**Student:** I am told that a straight Fermi arc of length $K$ gives a surface a sheet conductance set by $K$ and a mean free path, with no velocity in it. An arc whose electrons all move the same way looks like a one-way street. How can it have an Ohmic conductance at all?

**Lecturer:** Through its partner. Let me state the premises first.

1. The surface states are labelled by a wavevector $\mathbf k=(k_x,k_y)$, with one state per $\mathbf k$ and no spin factor of 2. The current and the field $\mathcal E$ point along $x$.
2. An arc is a straight segment of the Fermi contour, of length $K$ in wavevector (so $\hbar K$ in momentum). With $q$ the wavevector measured from the arc along its normal, the energy is $\varepsilon=E_F+\hbar v q$, and $K$ and $v$ do not depend on energy.
3. Time-reversal symmetry holds: the states at $\mathbf k$ and $-\mathbf k$ have equal energy, $\varepsilon(-\mathbf k)=\varepsilon(\mathbf k)$.
4. Scattering is elastic and keeps electrons on the surface. The field is weak, and the electrons obey the Boltzmann equation.

The electron charge is $-e$ with $e>0$, and $h=2\pi\hbar$. Differentiating premise 3 gives $\mathbf v(-\mathbf k)=-\mathbf v(\mathbf k)$. So each arc has a partner of the same length and speed but opposite velocity. At each energy the two have the same density of states, so their equilibrium currents cancel.

**Student:** Then the result should be quoted per pair.

**Lecturer:** It can be quoted either way. I will find the contribution of one arc, and the partner will contribute the same amount. First we need to know how a disturbance decays.

### What the mean free path means

**Lecturer:** Write the occupation as $f=f_0+g$, where $f_0$ is the Fermi function. Take the elastic scattering rates between states $\mathbf k$ and $\mathbf k'$ to be symmetric, $W_{\mathbf k\mathbf k'}=W_{\mathbf k'\mathbf k}$, as in Fermi's golden rule. The collision term is then

$$C[g]_{\mathbf k}=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,(g_{\mathbf k'}-g_{\mathbf k}).$$

The Pauli factors have dropped out, because $f'(1-f)-f(1-f')=f'-f$.

Let a state on an arc scatter into the partner arc with total rate $\Gamma>0$, reaching every state there of the same energy. Let it scatter into all other pairs with total rate $\Gamma_o$, at equal rates into the two members of each pair. Both totals are taken as constant along the arc and in energy.

Now try a $g$ that is uniform along each arc at given energy and opposite on partners, $g_-=-g_+$. There are three contributions:

- Scattering within the arc gives zero, because $g_{\mathbf k'}=g_{\mathbf k}$.
- Scattering to the partner gives $\Gamma(g_--g_+)=-2\Gamma g_+$.
- Scattering to other pairs gives $-\Gamma_o g_+$. The return flow from each such pair is proportional to $g'_++g'_-=0$.

Therefore

$$C[g]_+=-\frac{g_+}{\tau},\qquad \frac1\tau=2\Gamma+\Gamma_o,\qquad \lambda_s=v\tau .$$

This $\lambda_s$ is the transport mean free path.

**Student:** Why $2\Gamma$? An electron leaves the arc at rate $\Gamma$, not twice that.

**Lecturer:** One transfer to the partner lowers the population of the first arc by one and raises that of the second by one. The difference changes by two, and the current depends on the difference.

**Student:** And scattering along the arc costs nothing?

**Lecturer:** It costs nothing in this model. All states on a straight arc have the same velocity, so such an event leaves the current unchanged.

### The response to the field

**Lecturer:** Take the arc perpendicular to the current, so that its velocity is along $x$ and $v_x=v$. The force is $-e\mathcal E$. To first order in the field, the steady Boltzmann equation is

$$-\frac{e\mathcal E}{\hbar}\frac{\partial f_0}{\partial k_x}=-\frac{g}{\tau}.$$

Since $f_0$ depends on $\mathbf k$ through the energy, $\partial f_0/\partial k_x=\hbar v_x\,\partial f_0/\partial\varepsilon$. Solving for $g$,

$$g=-e\mathcal E\,v_x\tau\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

**Student:** You assumed that $g$ is opposite on the partners. Did you earn that?

**Lecturer:** The solution confirms it, because $v_x$ changes sign between partners while $\tau$ and $\partial f_0/\partial\varepsilon$ do not.

**Student:** There could be a second solution that carries a different current.

**Lecturer:** Two solutions would differ by some $u$ with $C[u]=0$. Multiply by $u_{\mathbf k}$, sum over $\mathbf k$, and use the symmetry of the rates:

$$0=\sum_{\mathbf k}u_{\mathbf k}C[u]_{\mathbf k}=-\frac12\sum_{\mathbf k,\mathbf k'}W_{\mathbf k\mathbf k'}(u_{\mathbf k}-u_{\mathbf k'})^2 .$$

Every term in the last sum is nonnegative, so $u$ is equal on any two states linked by scattering. Each state on an arc is linked to every state of its energy on the partner. Hence $u$ has one value on the whole pair at that energy. The velocities of the partners are opposite, so $u$ carries no current.

### The sum over states

**Lecturer:** The current per unit width from one arc is the charge times the velocity times the disturbance, summed with density $1/(2\pi)^2$:

$$J=-e\int\frac{d^2k}{(2\pi)^2}\,v_x g
= e^2\mathcal E\int\frac{d^2k}{(2\pi)^2}\,v_x^2\,\tau\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

The integral along the arc gives $K$. Across the arc, $dq=d\varepsilon/(\hbar v)$, so

$$\frac{J}{\mathcal E}=\frac{e^2}{4\pi^2}\,K\,v^2\tau\,\frac{1}{\hbar v}\int_{-\infty}^{\infty}\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon .$$

The last integral is $f_0(-\infty)-f_0(\infty)=1$ at any temperature. With $v\tau=\lambda_s$ and $4\pi^2\hbar=2\pi h$,

$$\boxed{G_{\rm arc}=\frac{e^2}{h}\,\frac{K\lambda_s}{2\pi}}$$

This is the sheet conductance that one arc adds to its surface. The product $K\lambda_s$ is a pure number, so the unit is that of $e^2/h$.

**Student:** Faster electrons carry more current. I do not accept that $v$ has vanished.

**Lecturer:** Count the powers. The current of each electron brings one factor $v$, and the work done by the field brings another. The density of states per area, $K/(4\pi^2\hbar v)$, takes one away. The remaining factor joins $\tau$ to form $\lambda_s$. At fixed $\lambda_s$ the result is independent of $v$. At fixed $\tau$ it is proportional to $v$.

**Student:** So the velocity may be hiding inside $\lambda_s$.

**Lecturer:** It may, and a model of the scatterers shows how. Take uncorrelated point scatterers of areal density $n$, treated by Fermi's golden rule. Let the matrix element between partner arcs have constant size $w$, in units of energy times area, and set $\Gamma_o=0$. Then

$$\Gamma=\frac{2\pi}{\hbar}\,n w^2\,\frac{K}{4\pi^2\hbar v}=\frac{n w^2K}{2\pi\hbar^2v},
\qquad
\lambda_s=\frac{v}{2\Gamma}=\frac{\pi\hbar^2v^2}{n w^2K}.$$

Inserting this in the boxed result gives

$$G_{\rm arc}=\frac{e^2}{h}\,\frac{\hbar^2v^2}{2n w^2}.$$

In this model the conductance grows as $v^2$ and does not depend on $K$: a longer arc offers more channels but also more final states for backscattering. There is no conflict with the boxed formula, which compares arcs at the same $\lambda_s$.

### A second route to the prefactor

**Student:** I would like to see the $2\pi$ come out of a calculation that does not use the Boltzmann response.

**Lecturer:** Count channels. Take a strip of width $W$ and length $L$ between reflectionless contacts, with periodic conditions across the width. The allowed $k_y$ are spaced by $2\pi/W$, so one arc supplies $M=KW/(2\pi)$ forward channels, and its partner supplies as many backward channels. Keep $\Gamma_o=0$ and let the scattering be incoherent.

Let $F_+$ and $F_-$ be the forward and backward fluxes, and put $\ell=v/\Gamma$. Gain and loss along the strip give

$$\frac{dF_+}{dx}=-\frac{F_+-F_-}{\ell},\qquad \frac{dF_-}{dx}=-\frac{F_+-F_-}{\ell}.$$

Subtracting the equations shows that $F_+-F_-=j$ is constant. Hence $F_+(x)=F_+(0)-jx/\ell$. Send in unit flux from the left and none from the right: $F_+(0)=1$ and $F_-(L)=0$. Then $F_+(L)=j$, so $j=1-jL/\ell$, and the transmission is

$$\mathcal T=j=\frac{1}{1+L/\ell}.$$

The Landauer formula gives the resistance between the contacts,

$$R=\frac{h}{e^2}\,\frac{1}{M\mathcal T}=\frac{h}{e^2}\,\frac{2\pi}{KW}\left(1+\frac{L}{\ell}\right).$$

The first term is the contact resistance. The second grows with length, and it defines the sheet conductance of the pair through $dR/dL=1/(G_{\rm pair}W)$:

$$G_{\rm pair}=\frac{e^2}{h}\,\frac{K\ell}{2\pi}.$$

**Student:** That is the formula you boxed, but now for two arcs. One of your results is off by a factor of 2.

**Lecturer:** Compare the lengths. Here $\ell=v/\Gamma$ is the distance for backscattering, while $\lambda_s=v/(2\Gamma)$. So $\ell=2\lambda_s$, and

$$G_{\rm pair}=2\,\frac{e^2}{h}\,\frac{K\lambda_s}{2\pi}=2G_{\rm arc}.$$

The two routes agree.

### Several arcs, some of them tilted

**Student:** A surface with several arcs need not have them all perpendicular to the current.

**Lecturer:** Let the velocity of arc $i$ make an angle $\theta_i$ with the current. Then $v_x=v_i\cos\theta_i$. The integral across the arc still gives $1/(\hbar v_i)$, because the energy changes along the normal with slope $\hbar v_i$. The factor $v_x^2$ brings $\cos^2\theta_i$. The scattering model already allows transfer between pairs, so the currents add:

$$G_{\rm surf}=\frac{e^2}{h}\,\frac{1}{2\pi}\sum_i K_i\lambda_i\cos^2\theta_i ,$$

where $\lambda_i=v_i\tau_i$ and both members of every pair are included.

**Student:** A tilted arc also pushes current sideways.

**Lecturer:** Its transverse response contains $v_xv_y$, and hence $K_i\lambda_i\cos\theta_i\sin\theta_i$. The partner does not cancel this, since both velocity components change sign. A mirror-image pair at $-\theta_i$, with the same $K_i$ and $\lambda_i$, does cancel it. With such mirror pairs, the sheet resistance is $1/G_{\rm surf}$.

### A film with two surfaces

**Student:** Put this into an NbP film.

**Lecturer:** I will use a model film for that setting. Its arcs and its interior are assumed, so the results belong to the model. Each of the two surfaces carries three pairs of arcs:

| Pair | $K$ (nm⁻¹, assumed) | $\lambda_s$ (nm, assumed) | Tilt (degrees, assumed) |
|---|---|---|---|
| A | 4 | 10 | 0 |
| B | 3 | 8 | +40 |
| C | 3 | 8 | −40 |

One arc of pair A contributes 2.47 × 10⁻⁴ S, and one arc of pair B or C contributes 8.68 × 10⁻⁵ S. Each surface has two arcs of the first kind and four of the second:

$$G_{\rm surf}=2G_A+4G_B .$$

This is 8.41 × 10⁻⁴ S per surface. The two surfaces in parallel give $G_{\rm film}=2G_{\rm surf}$, which is 0.00168 S.

**Student:** You never used a speed. Let me test you: give pair A one, and then double it.

**Lecturer:** Take an assumed speed of 200 km/s. The mean free path then corresponds to $\tau=$ 50 fs. Integrating over wavevector with the Fermi function at 300 K gives 2.47 × 10⁻⁴ S for one arc. Doubling the speed at the same $\lambda_s$ halves $\tau$, and the integral gives 2.47 × 10⁻⁴ S.

**Student:** And the interior of the film?

**Lecturer:** Assume that it has a resistivity $\rho_b$ of 3000 Ω nm, independent of thickness, and that it exchanges no electrons with the arcs. The same field acts on the interior and on both surfaces, so their sheet conductances add. For thickness $d$, the effective resistivity is

$$\rho_{\rm eff}=\frac{d}{G_{\rm film}+d/\rho_b}=\frac{\rho_b}{1+\rho_bG_{\rm film}/d}.$$

At $d=$ 20 nm this is 2400 Ω nm. At $d=$ 5 nm it is 1490 Ω nm, and the arcs carry 50.2 % of the current.

**Student:** So the thinner film has the lower resistivity.

**Lecturer:** Yes, in this model. The conductance of the arcs stays fixed while the thickness it is divided by shrinks.

The effective resistivity drops well below the interior value in thin films and approaches it in thick ones, passing through $\rho_b/2$ at $d=\rho_bG_{\rm film}$, which is 5.04 nm, where the arcs and the interior carry equal currents. The plot shows $\rho_{\rm eff}$ against thickness, with $G_{\rm film}$ held at 0.00168 S and $\rho_b$ at 3000 Ω nm.

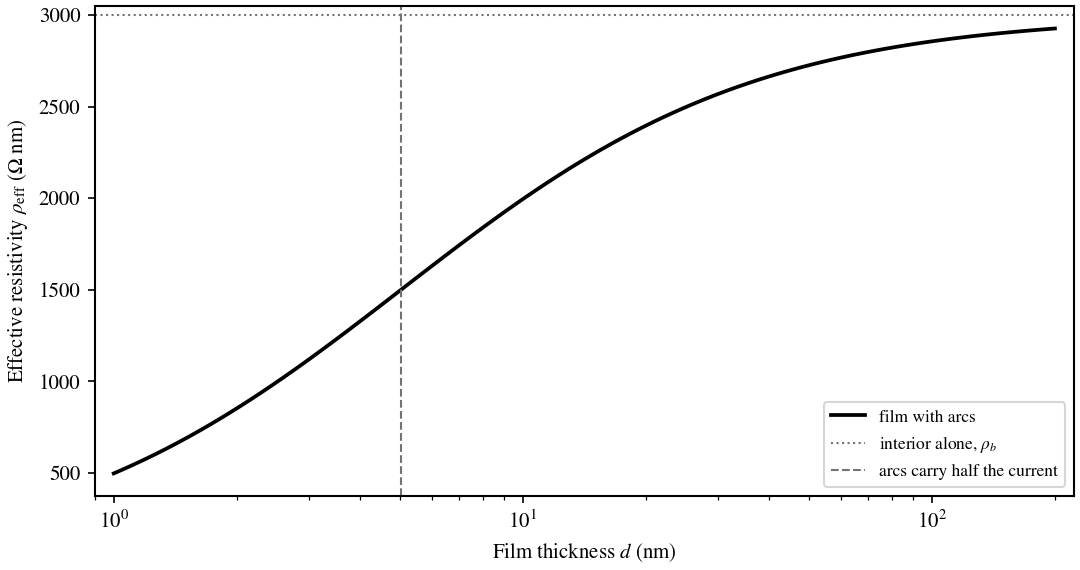

